\section*{Conventions and the statement to be derived}

I work in Hartree atomic units, with a non-relativistic Hamiltonian, clamped point nuclei and real orbitals of definite spin. The nuclei lie in a bounded region around the origin and carry a total charge $Z$. There are $N$ electrons, so the net charge is $Q=Z-N$. By a potential I mean the potential energy of an electron, with its zero at infinity.

The hybrid treats with Fock exchange the interaction
\begin{equation}
w(s)=\frac{\alpha+\beta\,\mathrm{erf}(\mu s)}{s}
=\frac{\gamma}{s}-\beta\,\frac{\mathrm{erfc}(\mu s)}{s},
\qquad \gamma=\alpha+\beta ,
\label{eq:w}
\end{equation}
where $s$ is the distance between two electrons and $\mu>0$. Let $\rho_\sigma(\mathbf r,\mathbf r')=\sum_j\varphi_j(\mathbf r)\varphi_j(\mathbf r')$ be the density matrix of the occupied, orthonormal orbitals of spin $\sigma$, let $n_\sigma$ be its diagonal, and let $n=n_\uparrow+n_\downarrow$. The energy is
\begin{equation}
\begin{split}
E={}&T_s+\int v_{\rm ext}\,n\,d^3r
+\frac12\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'\\
&-\frac12\sum_\sigma\iint\rho_\sigma(\mathbf r,\mathbf r')^2\,
w(|\mathbf r-\mathbf r'|)\,d^3r\,d^3r'+E_{\rm sl}.
\end{split}
\label{eq:E}
\end{equation}
Here $T_s$ is the kinetic energy of the orbitals, $v_{\rm ext}$ is the nuclear potential, and the Hartree term has the full Coulomb interaction. The semilocal remainder $E_{\rm sl}$ is the integral of a function of the spin densities and their gradients. That function has no explicit dependence on position and vanishes where the density vanishes. I require of its potential that
\begin{equation}
v_{\rm sl}(\mathbf r)=O(r^{-2})\qquad(r\to\infty).
\label{eq:sl}
\end{equation}
Local exchange, whose potential is proportional to $-n_\sigma^{1/3}$, meets this requirement whenever the density decays exponentially.

Making \eqref{eq:E} stationary under orthonormality gives the generalised Kohn--Sham equations
\begin{equation}
\left(-\tfrac12\nabla^2+v_{\rm ext}+v_{\rm H}+v_{\rm sl}+\hat K\right)\varphi_i=\varepsilon_i\varphi_i ,
\label{eq:gks}
\end{equation}
with the Hartree potential $v_{\rm H}$ and the Fock operator
\begin{equation}
\begin{split}
(\hat K\varphi_i)(\mathbf r)&=-\sum_j\varphi_j(\mathbf r)\,M_{ji}(\mathbf r),\\
M_{ji}(\mathbf r)&=\int\varphi_j(\mathbf r')\,\varphi_i(\mathbf r')\,
w(|\mathbf r-\mathbf r'|)\,d^3r' .
\end{split}
\label{eq:K}
\end{equation}
The sum runs over the occupied orbitals with the spin of $\varphi_i$.

Since $\hat K$ is not multiplicative, I have to define the potential that an orbital feels. For the highest occupied orbital (HOMO) $\varphi_h$, which I take to be bound, $\varepsilon_h<0$, it is the function $V_h$ that turns \eqref{eq:gks} into a local Schr\"odinger equation wherever $\varphi_h\neq0$:
\begin{equation}
\left(-\tfrac12\nabla^2+V_h\right)\varphi_h=\varepsilon_h\varphi_h,\qquad
V_h=v_{\rm ext}+v_{\rm H}+v_{\rm sl}+\frac{\hat K\varphi_h}{\varphi_h}.
\label{eq:Vh}
\end{equation}
I want to show that
\begin{equation}
V_h=-\frac{Q+\alpha+\beta}{r}+O(r^{-2}),
\label{eq:result}
\end{equation}
that the interacting many-electron problem has $-(Q+1)/r$ in its place, and that agreement needs either $\alpha+\beta=1$ or a remainder whose potential has the tail $-(1-\alpha-\beta)/r$. The first route expands the operator at large $r$. The second moves a fraction of an electron far away and evaluates the total energy.

\section*{First route: the far field of the Fock operator}

\subsection*{A multipole lemma}

Let $f$ obey $|f(\mathbf r)|\le Ce^{-kr}$ with constants $C,k>0$, and let $q=\int f\,d^3r$ and $\mathbf d=\int\mathbf r f\,d^3r$ be its charge and dipole moment. With $\hat{\mathbf r}=\mathbf r/r$, I claim that
\begin{equation}
\int f(\mathbf r')\,w(|\mathbf r-\mathbf r'|)\,d^3r'
=\frac{\gamma q}{r}+\frac{\gamma\,\mathbf d\cdot\hat{\mathbf r}}{r^2}+O(r^{-3}).
\label{eq:lemma}
\end{equation}
To prove it I split the integral at $r'=r/2$. In the outer region $f$ is exponentially small in $r$, while $|w(s)|\le(|\alpha|+|\beta|)/s$ has an integrable singularity. That region therefore contributes an exponentially small amount, both to the integral and to the moments $q$ and $\mathbf d$.

In the inner region $s=|\mathbf r-\mathbf r'|>r/2$. The second term of \eqref{eq:w} is then bounded in magnitude by $2|\beta|\,\mathrm{erfc}(\mu r/2)/r$, which for $\mu>0$ falls faster than any power of $r$. In the first term I expand
\begin{equation}
\frac{1}{|\mathbf r-\mathbf r'|}=\frac1r+\frac{\mathbf r'\cdot\hat{\mathbf r}}{r^2}
+O\!\left(\frac{r'^2}{r^3}\right),
\label{eq:expand}
\end{equation}
with an error bound that is uniform for $r'<r/2$. The second moment of $|f|$ is finite, so integrating term by term gives \eqref{eq:lemma}. The choice $\alpha=1$, $\beta=0$ gives the same statement for the Coulomb interaction.

\subsection*{The potential of the HOMO}

I assume that every occupied orbital is bounded by a decaying exponential, so that the lemma applies to the density and to each orbital product. The nuclei give $v_{\rm ext}=-Z/r+O(r^{-2})$. The Coulomb form of the lemma with $f=n$ gives $v_{\rm H}=N/r+O(r^{-2})$. Together,
\begin{equation}
v_{\rm ext}+v_{\rm H}=-\frac{Q}{r}+O(r^{-2}).
\label{eq:es}
\end{equation}
The Hartree term counts all $N$ electrons, including the one in $\varphi_h$.

For the exchange term I put $f=\varphi_j\varphi_h$. Orthonormality fixes the charge of this product at $q=\delta_{jh}$, so
\begin{equation}
M_{jh}(\mathbf r)=\frac{\gamma\,\delta_{jh}}{r}+O(r^{-2}).
\label{eq:M}
\end{equation}
Separating the diagonal term in \eqref{eq:K}, I have
\begin{equation}
\frac{\hat K\varphi_h}{\varphi_h}=-M_{hh}-\sum_{j\neq h}\frac{\varphi_j}{\varphi_h}\,M_{jh}.
\label{eq:split}
\end{equation}
Here I need a further premise: along the ray on which $r\to\infty$, each ratio $\varphi_j/\varphi_h$ of occupied orbitals of the same spin stays bounded. The partners of $\varphi_h$ in a degenerate atomic shell satisfy it on every ray outside the nodal surfaces of $\varphi_h$, because they share its radial function. With this premise the finite sum in \eqref{eq:split} is $O(r^{-2})$, and
\begin{equation}
\frac{\hat K\varphi_h}{\varphi_h}=-\frac{\gamma}{r}+O(r^{-2}).
\label{eq:Kfar}
\end{equation}
Adding \eqref{eq:es}, \eqref{eq:Kfar} and \eqref{eq:sl} gives \eqref{eq:result}. The self-exchange $M_{hh}$ removes the fraction $\gamma$ of the electron's own Hartree field, and the fraction $1-\gamma$ remains. The parameter $\mu$ has dropped out of the leading coefficient.

\subsection*{What the coefficient does to the orbital}

I write $Z_\infty=Q+\gamma$. For a spherical system the HOMO is $u(r)/r$ times a real spherical harmonic of degree $l$, and \eqref{eq:Vh} becomes
\begin{equation}
-\frac{u''}{2u}+\frac{l(l+1)}{2r^2}-\frac{Z_\infty}{r}+O(r^{-2})=\varepsilon_h .
\label{eq:radial}
\end{equation}
For a decaying solution with leading form $u\propto r^\nu e^{-\kappa r}$, differentiation gives
\begin{equation}
-\frac{u''}{2u}=-\frac{\kappa^2}{2}+\frac{\kappa\nu}{r}-\frac{\nu(\nu-1)}{2r^2}.
\end{equation}
Matching the constant terms and the terms in $1/r$, I find
\begin{equation}
\kappa=\sqrt{-2\varepsilon_h},\qquad \nu=\frac{Q+\gamma}{\kappa}.
\label{eq:nu}
\end{equation}
The eigenvalue sets the exponential, and the coefficient of $1/r$ sets the power in front of it.

\subsection*{The many-electron coefficient}

Let $\Psi$ be a ground state of the interacting $N$-electron system, with energy $E_N$. Let $\Theta$ be a ground state of $N-1$ electrons with the same nuclei, with energy $E_{N-1}$ and a density $n_\Theta$ bounded by a decaying exponential. Both are real and normalised. I single out one electron, with space and spin coordinate $x$, and decompose
\begin{equation}
\sqrt N\,\Psi(x,x_2,\dots,x_N)=g(x)\,\Theta(x_2,\dots,x_N)+\Xi(x,x_2,\dots,x_N),
\end{equation}
where $\Xi$ is orthogonal to $\Theta$ at each $x$. The amplitude $g$ is the Dyson orbital, which takes the place of the HOMO in the interacting problem.

The Hamiltonian is the sum of the $(N-1)$-electron Hamiltonian, the one-electron terms of the chosen electron, and its repulsion with the others. Projecting the Schr\"odinger equation on $\Theta$ gives
\begin{equation}
\left(-\tfrac12\nabla^2+v_{\rm ext}+v_{\rm H}[n_\Theta]\right)g+S=(E_N-E_{N-1})\,g ,
\label{eq:dyson}
\end{equation}
\begin{equation}
S(x)=\Big\langle\Theta\Big|\sum_{i=2}^N\Big(\frac{1}{|\mathbf r-\mathbf r_i|}-\frac1r\Big)\Big|\Xi\Big\rangle .
\end{equation}
The bracket integrates over $x_2,\dots,x_N$, and the orthogonality of $\Xi$ and $\Theta$ has allowed me to subtract $1/r$ from each term.

The singularity $1/s^2$ is integrable in three dimensions, so the same split at $r'=r/2$, together with \eqref{eq:expand}, shows that
\begin{equation}
\int n_\Theta(\mathbf r')\Big(\frac{1}{|\mathbf r-\mathbf r'|}-\frac1r\Big)^2d^3r'=O(r^{-4}).
\end{equation}
The Cauchy--Schwarz inequality then gives $|S|\le\|\Xi\|\,O(r^{-2})$, where $\|\Xi\|$ is the norm at fixed $x$. I assume that $\|\Xi\|/|g|$ stays bounded along the ray. Since $n_\Theta$ holds $N-1$ electrons, the potential felt by $g$ in \eqref{eq:dyson} is
\begin{equation}
v_{\rm ext}+v_{\rm H}[n_\Theta]+\frac Sg=-\frac{Q+1}{r}+O(r^{-2}).
\label{eq:true}
\end{equation}

Now I relax \eqref{eq:sl} and let the remainder have a multiplicative potential $-c/r+O(r^{-2})$. The other terms of \eqref{eq:Vh} keep their expansions, so the coefficient in \eqref{eq:result} becomes $Q+\gamma+c$. It equals the coefficient in \eqref{eq:true} precisely when
\begin{equation}
c=1-\alpha-\beta .
\label{eq:cond}
\end{equation}
A remainder that obeys \eqref{eq:sl} has $c=0$, and the condition is then $\alpha+\beta=1$.

\section*{Second route: the energy of a displaced fraction of an electron}

\subsection*{Trial orbitals}

I start again from the functional \eqref{eq:E}. I take smooth orthonormal orbitals that vanish outside an inner ball of radius $b$, which is centred at the origin and contains the nuclei. Their total density is $n_0$, and $\rho_0$ is their density matrix for the spin of the HOMO. I also take a smooth normalised packet $\chi$ of that spin, which vanishes outside an outer ball of radius $a$ centred at a distance $R>a+b$. When $R$ changes, the packet is translated rigidly.

I leave the other orbitals alone and replace the HOMO by
\begin{equation}
\psi_t=\sqrt{1-t}\;\varphi_h+\sqrt t\;\chi,\qquad 0\le t\le1 .
\end{equation}
The two balls are disjoint, so $\psi_t$ is normalised and orthogonal to the other orbitals. Every $t$ therefore gives an admissible determinant of $N$ electrons. Its density is
\begin{equation}
n_t=(n_0-t\varphi_h^2)+t\chi^2 ,
\end{equation}
with $N-t$ electrons in the inner ball and $t$ in the outer one. Its density matrix for the spin of the HOMO is
\begin{equation}
\begin{split}
\rho_t(\mathbf r,\mathbf r')={}&\big[\rho_0(\mathbf r,\mathbf r')-t\varphi_h(\mathbf r)\varphi_h(\mathbf r')\big]
+t\,\chi(\mathbf r)\chi(\mathbf r')\\
&+\sqrt{t(1-t)}\,\big[\varphi_h(\mathbf r)\chi(\mathbf r')+\chi(\mathbf r)\varphi_h(\mathbf r')\big].
\end{split}
\label{eq:rhot}
\end{equation}
The first bracket needs both points in the inner ball, and the next term needs both in the outer ball. Each of the last two terms needs one point in each ball, in opposite order. These four regions are disjoint, so the square of $\rho_t$ is the sum of the four squares.

\subsection*{The part of the energy that depends on distance}

The kinetic energy is a sum of an inner and an outer integral, and translation of the packet changes neither. The same holds for $E_{\rm sl}$, because its integrand depends on the density at one point and vanishes between the balls. The nuclear attraction of the inner density is independent of $R$, as are the Hartree and exchange terms with both points in one ball. What is left is
\begin{equation}
\begin{split}
E_{\rm int}(t,R)={}&t\int v_{\rm ext}\,\chi^2\,d^3r
+t\iint\frac{\big[n_0-t\varphi_h^2\big](\mathbf r')\,\chi(\mathbf r)^2}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'\\
&-t(1-t)\iint\varphi_h(\mathbf r')^2\,\chi(\mathbf r)^2\,w(|\mathbf r-\mathbf r'|)\,d^3r\,d^3r' .
\end{split}
\label{eq:Eint}
\end{equation}
In both double integrals the factor $1/2$ of \eqref{eq:E} has cancelled against the two orders of the points.

Every distance $s$ in \eqref{eq:Eint} lies between $R-a-b$ and $R+a+b$. Hence $1/s=1/R+O(R^{-2})$ and, for $\mu>0$, $w(s)=\gamma/R+O(R^{-2})$, uniformly over both balls. Each integral reduces to a product of total charges:
\begin{equation}
\begin{split}
E_{\rm int}&=\frac{-Zt+t(N-t)-\gamma\,t(1-t)}{R}+O(R^{-2})\\
&=-\frac{(Q+\gamma)\,t+(1-\gamma)\,t^2}{R}+O(R^{-2}).
\end{split}
\label{eq:Et}
\end{equation}

\subsection*{From the energy to the potential}

The far tail of an orbital carries a vanishing part of its norm, so the regime I need is $t\to0$. I call the outer piece of the HOMO $\eta=\sqrt t\,\chi$, so that $\int\eta^2d^3r=t$, and collect the terms of the energy that are linear in $t$.

In the inner ball the occupation of $\varphi_h$ drops by $t$. By the chain rule this changes the inner energy by $-t\varepsilon_h$ to first order, where $\varepsilon_h$ now denotes the expectation value of the operator of \eqref{eq:gks} in $\varphi_h$. The Hartree and exchange energies within the outer ball are of order $t^2$. The linear part of \eqref{eq:Eint} is $\int U\eta^2d^3r$, with
\begin{equation}
U(\mathbf r)=v_{\rm ext}(\mathbf r)+v_{\rm H}[n_0](\mathbf r)
-\int\varphi_h(\mathbf r')^2\,w(|\mathbf r-\mathbf r'|)\,d^3r' .
\end{equation}
With $E_0$ the energy at $t=0$, the total is
\begin{equation}
E=E_0+\int\Big[\tfrac12|\nabla\eta|^2+(U-\varepsilon_h)\,\eta^2\Big]d^3r+E_{\rm sl}[\eta^2]+o(t).
\end{equation}
The Euler--Lagrange equation of the displayed terms is
\begin{equation}
\left(-\tfrac12\nabla^2+U+v_{\rm sl}\right)\eta=\varepsilon_h\eta .
\end{equation}
This is the local equation \eqref{eq:Vh} for the outer piece, with $U+v_{\rm sl}$ as its potential. The average of $U$ over the packet is the initial slope of \eqref{eq:Et}:
\begin{equation}
\int U\chi^2\,d^3r=\frac{\partial E_{\rm int}}{\partial t}\bigg|_{t=0}
=-\frac{Q+\gamma}{R}+O(R^{-2}).
\label{eq:slope}
\end{equation}
The error bound does not depend on the shape of the packet within its ball, so I may shrink the packet to a point. With \eqref{eq:sl} I recover \eqref{eq:result}.

The limit $t\to0$ matters here. At $t=1$, equation \eqref{eq:Et} gives $-(Q+1)/R$ for every $\gamma$, because the whole electron has left the inner ball and no longer repels a part of itself there. The energy of a completely removed electron thus says nothing about $\gamma$ at order $1/R$, while the initial slope does.

\subsection*{The same displacement with the full Hamiltonian}

Let $\Phi_N$ and $\Phi_{N-1}$ be normalised antisymmetric functions of $N$ and $N-1$ electrons that vanish when any electron leaves the inner ball. With $\mathcal A$ denoting the normalised antisymmetrised product, I form
\begin{equation}
\Phi_t=\sqrt{1-t}\;\Phi_N+\sqrt t\;\mathcal A\big[\Phi_{N-1}\chi\big].
\end{equation}
The Hamiltonian consists of derivatives and multiplications, so it does not connect functions with disjoint supports in configuration space. The two parts of $\Phi_t$ have different numbers of electrons in the outer ball, and their cross term vanishes. For the same reason there is no exchange term between $\chi$ and $\Phi_{N-1}$.

The energy is therefore linear in $t$. Its dependence on $R$ is the electrostatic energy of the packet in the field of the nuclei and $N-1$ electrons, weighted by $t$:
\begin{equation}
E_{\rm int}^{\rm full}=\frac{t\,(-Z+N-1)}{R}+O(R^{-2})=-\frac{(Q+1)\,t}{R}+O(R^{-2}).
\label{eq:Efull}
\end{equation}
Its slope is $-(Q+1)/R$. Subtracting \eqref{eq:Et}, I find the energy that the hybrid lacks:
\begin{equation}
E_{\rm int}^{\rm full}-E_{\rm int}=-\frac{(1-\gamma)\,t(1-t)}{R}+O(R^{-2}).
\label{eq:missing}
\end{equation}
The term in $1/R$ vanishes for all $t$ precisely when $\gamma=1$, which is also the condition for the coefficient of $1/R$ in \eqref{eq:Et} to be linear in $t$. For any other $\gamma$ the remainder has to supply \eqref{eq:missing}. The initial slope of that energy is $-(1-\gamma)/R$, the potential tail of \eqref{eq:cond}. A remainder that supplies the $R$-dependent energy \eqref{eq:missing} must couple the densities of two disjoint regions, which $E_{\rm sl}$ does not do.

\section*{The fluoride ion}

For F$^-$ I have $Z=9$, $N=10$ and $Q=-1$, and I take $\alpha+\beta=0.65$. Provided the HOMO is bound, \eqref{eq:result} gives
\begin{equation}
Z_\infty=-0.35,\qquad V_h=+\,0.35\,/\,r+O(r^{-2}).
\end{equation}
The tail is repulsive, and its leading term amounts to 0.504 eV at a distance of 1 nm. The many-electron potential \eqref{eq:true} has no $1/r$ term, since $Q+1=0$. The remainder would need the tail $-0.35\,/\,r$ to cancel the repulsion.

In the language of the second route, the coefficient of $1/R$ in \eqref{eq:Et} is $0.35\,t(1-t)$. It reaches 0.0875 at $t=1/2$, whereas the coefficient in \eqref{eq:Efull} is zero for every $t$.

For an assumed model eigenvalue $\varepsilon_h=-0.1$ hartree, equation \eqref{eq:nu} gives $\kappa=0.447$ bohr$^{-1}$ and $\nu=-0.783$. A potential without a $1/r$ term has $\nu=0$. At equal eigenvalue, the ratio of the two HOMO densities therefore falls as $r^{2\nu}$, with $2\nu=-1.57$.

\subsection*{A model shell in closed form}

To follow the approach to the limit, I evaluate \eqref{eq:Vh} on prescribed model orbitals. I merge the four inner electrons with the nucleus into a point charge $Z-4=5$ that takes no part in exchange. The other six fill three Gaussian $p$ orbitals,
\begin{equation}
\varphi_i=\sqrt{2\lambda G}\;x_i,\qquad G=(\lambda/\pi)^{3/2}e^{-\lambda r^2},
\end{equation}
where $x_i$ are the Cartesian coordinates. The assumed parameters are $\lambda=1$ bohr$^{-2}$, $\mu=0.3$ bohr$^{-1}$ and $\alpha=0.2$, which leaves $\beta=0.45$.

Differentiating $G$ twice shows that $\varphi_i\varphi_j=\delta_{ij}G+\partial_i\partial_jG/(2\lambda)$. Derivatives commute with convolution, so $M_{ij}=\delta_{ij}W+\partial_i\partial_jW/(2\lambda)$, where $W$ is the convolution of $G$ with $w$. The function $\mathrm{erf}(\mu s)/s$ is the Coulomb potential of a normalised Gaussian of exponent $\mu^2$, and inverse exponents add when Gaussians are convolved. Hence
\begin{equation}
W(r)=\frac{\alpha\,\mathrm{erf}(\sqrt\lambda\,r)+\beta\,\mathrm{erf}(pr)}{r},\qquad
\frac1{p^2}=\frac1\lambda+\frac1{\mu^2}.
\end{equation}
A radial function obeys $\sum_jx_j\,\partial_j\partial_iW=x_iW''$, so \eqref{eq:K} gives $\hat K\varphi_i/\varphi_i=-W-W''/(2\lambda)$ for each of the three orbitals. The density of the shell is $6G+\nabla^2G/\lambda$, and Poisson's equation gives its Hartree potential. Writing $\tilde V=V_h-v_{\rm sl}$, I obtain
\begin{equation}
\tilde V=-\frac5r+\frac{6\,\mathrm{erf}(\sqrt\lambda\,r)}{r}-\frac{4\pi G}{\lambda}-W-\frac{W''}{2\lambda}.
\label{eq:model}
\end{equation}
Up to terms with Gaussian decay, this is
\begin{equation}
\tilde V\simeq-\frac{Q+\gamma}{r}-\frac{\gamma}{\lambda r^3}.
\label{eq:two}
\end{equation}
The table gives the model's $r\tilde V$ in hartree bohr. In its last column I have raised $\beta$ to $1-\alpha$ at the same $\alpha$ and $\mu$.

\begin{center}
\begin{tabular}{cccc}
$r$ (bohr) & $\gamma=0.65$, Eq.~\eqref{eq:model} & $\gamma=0.65$, Eq.~\eqref{eq:two} & $\gamma=1$, Eq.~\eqref{eq:model}\\
\hline
2 & $0.3922$ & $0.1875$ & $0.1911$\\
4 & $0.3817$ & $0.3094$ & $0.0661$\\
8 & $0.3410$ & $0.3398$ & $-0.0137$\\
16 & $0.3475$ & $0.3475$ & $-0.0039$\\
32 & $0.3494$ & $0.3494$ & $-0.0010$
\end{tabular}
\end{center}

By \eqref{eq:two}, the second column tends to $0.35$ and the last to zero, whatever values are assumed for $\lambda$, $\mu$ and $\alpha$.

To show how the model potential \eqref{eq:model} approaches its two-term tail \eqref{eq:two}, I plot $r\tilde V$ from both for $\gamma=0.65$ and $\gamma=1$, at fixed $\lambda=1$ bohr$^{-2}$, $\mu=0.3$ bohr$^{-1}$ and $\alpha=0.2$. Each model curve passes through a maximum and lies close to its tail beyond about 8 bohr. For $\gamma=0.65$ it levels off at the repulsive value $0.35$ hartree bohr, while for $\gamma=1$ it tends to the many-electron value of zero.

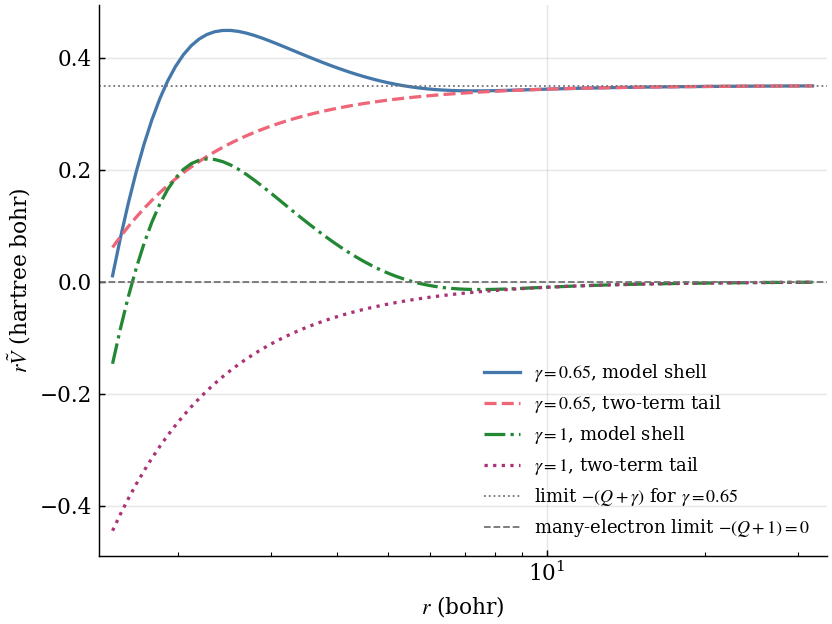

\section*{What each route assumes}

\paragraph{Common premises.} Both routes take a finite system, the full Coulomb interaction in the Hartree term, and an occupied, normalised HOMO. Both need $\mu>0$: at $\mu=0$ the interaction \eqref{eq:w} is $\alpha/s$, and $\alpha$ replaces $\alpha+\beta$ throughout. Both use the decay \eqref{eq:sl} to keep the semilocal potential out of the coefficient of $1/r$.

\paragraph{First route.} I assumed solutions of \eqref{eq:gks} that are bounded by decaying exponentials, which gives the multipole lemma. Orthogonality removed the monopoles of the off-diagonal products. Bounded ratios $\varphi_j/\varphi_h$ then kept those products at order $r^{-2}$, so the result holds along rays on which these ratios are bounded. The power law \eqref{eq:nu} used spherical symmetry in addition. For the many-electron coefficient I assumed a bound $(N-1)$-electron ground state with an exponentially bounded density, and a bounded ratio $\|\Xi\|/|g|$. Under these premises the route gives a pointwise statement about the self-consistent orbital.

\paragraph{Second route.} I assumed trial functions confined to two disjoint balls, a rigid packet, and no weight of the other orbitals in the outer ball. This confinement takes the place of the exponential bounds and the bounded ratios of the first route. The energy formula \eqref{eq:Et} used the additivity and translation invariance of $E_{\rm sl}$, and needed neither self-consistency nor a bound eigenvalue. To read a potential from it, I assumed that the inner energy is differentiable in the occupation of $\varphi_h$ and took the limit of small displaced weight. The comparison \eqref{eq:Efull} used the locality of the Hamiltonian and the same confinement. Under these premises the route gives the interaction energy for every displaced fraction $t$, and with it the energy \eqref{eq:missing} whose initial slope is the required remainder tail $-(1-\alpha-\beta)/R$.